A growing film is roughened by atoms that land at random and by atoms that hop at random. Both kinds of roughness are flattened by surface diffusion. The curves come from a linear continuum model of an amorphous metal film at 500 K, with rough assumed inputs. $S$ is the height spectrum, and the beam stays on until $S$ is stationary.

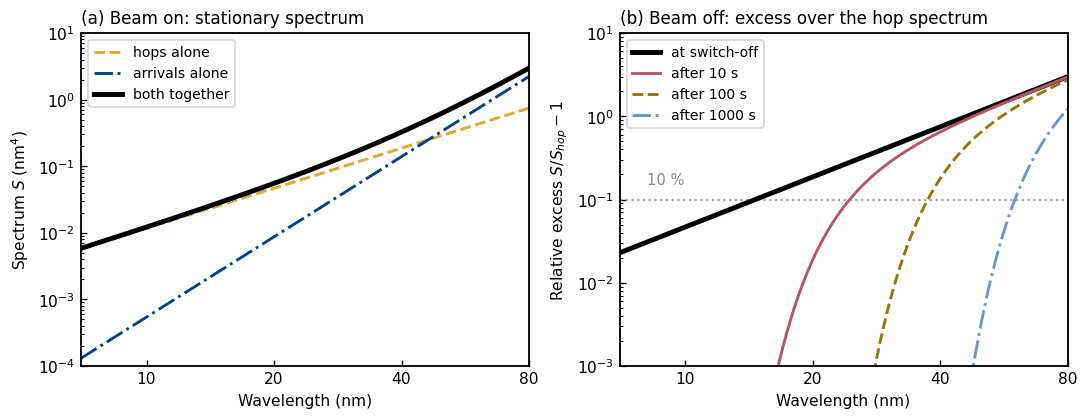

**Prediction: make the surface diffusivity $D_s$ sixteen times larger, with temperature, stiffness, mobile-atom density and beam flux unchanged.**

**The yellow dashed line in (a) stays where it is.** The hops that flatten the surface also roughen it, so $D_s$ cancels and equipartition fixes the line.

**The blue line drops by a factor of 16.** Landing atoms supply noise at the old rate, against damping that is now 16 times faster. The ratio of blue to yellow grows as the square of the wavelength $\lambda$, so their crossing moves to four times its present wavelength. Read off where it is now: the new one lies outside the panel, and hops dominate throughout the drawn range.

**In (b), every curve slides rigidly, right by a factor of 2 and down by a factor of 4.** The plotted excess, at a time $t$ after switch-off, has the form

$$E(\lambda,t)\propto\frac{\lambda^2}{D_s}\,\exp\!\left(-\frac{c\,D_s t}{\lambda^4}\right),$$

with $c$ independent of $D_s$, $\lambda$ and $t$. Replacing $D_s$ by $16D_s$ therefore gives

$$E_{\rm new}(\lambda,t)=\tfrac14\,E(\lambda/2,\,t).$$

For the straight black line, this diagonal shift is the same as a drop by 16. For the bent curves it also carries the steep cutoff to longer waves, because faster diffusion erases more of the spectrum in the same time.

**The new 10 % wavelengths can be read from the old curves.** Look for the height 0.4 instead of 0.1, then double the wavelength found there. The salmon curve reaches 0.4 near 34 nm, so 10 s after switch-off the new film should be within 10 % of the hop spectrum up to about 68 nm. Repeat this on the olive curve and the doubled wavelength falls beyond the right edge: after 100 s, the whole drawn range should be within 10 %.

The right edge shows how strong the change is. The new excess at 80 nm after 100 s is a quarter of the olive value at 40 nm, which is about 0.18. That gives 0.045, where the present film still has an excess of nearly 3. A factor of 16 comes from the weaker arrival noise, and the remaining factor of about 4 from faster decay.

The model leaves out the attraction of arriving atoms towards crests, which weakens the damping. A rough estimate puts this at 16 % for a 50 nm wave in the film drawn, but only 1 % in the predicted one. The linear model should thus describe the faster-diffusing film better than the one it was drawn for.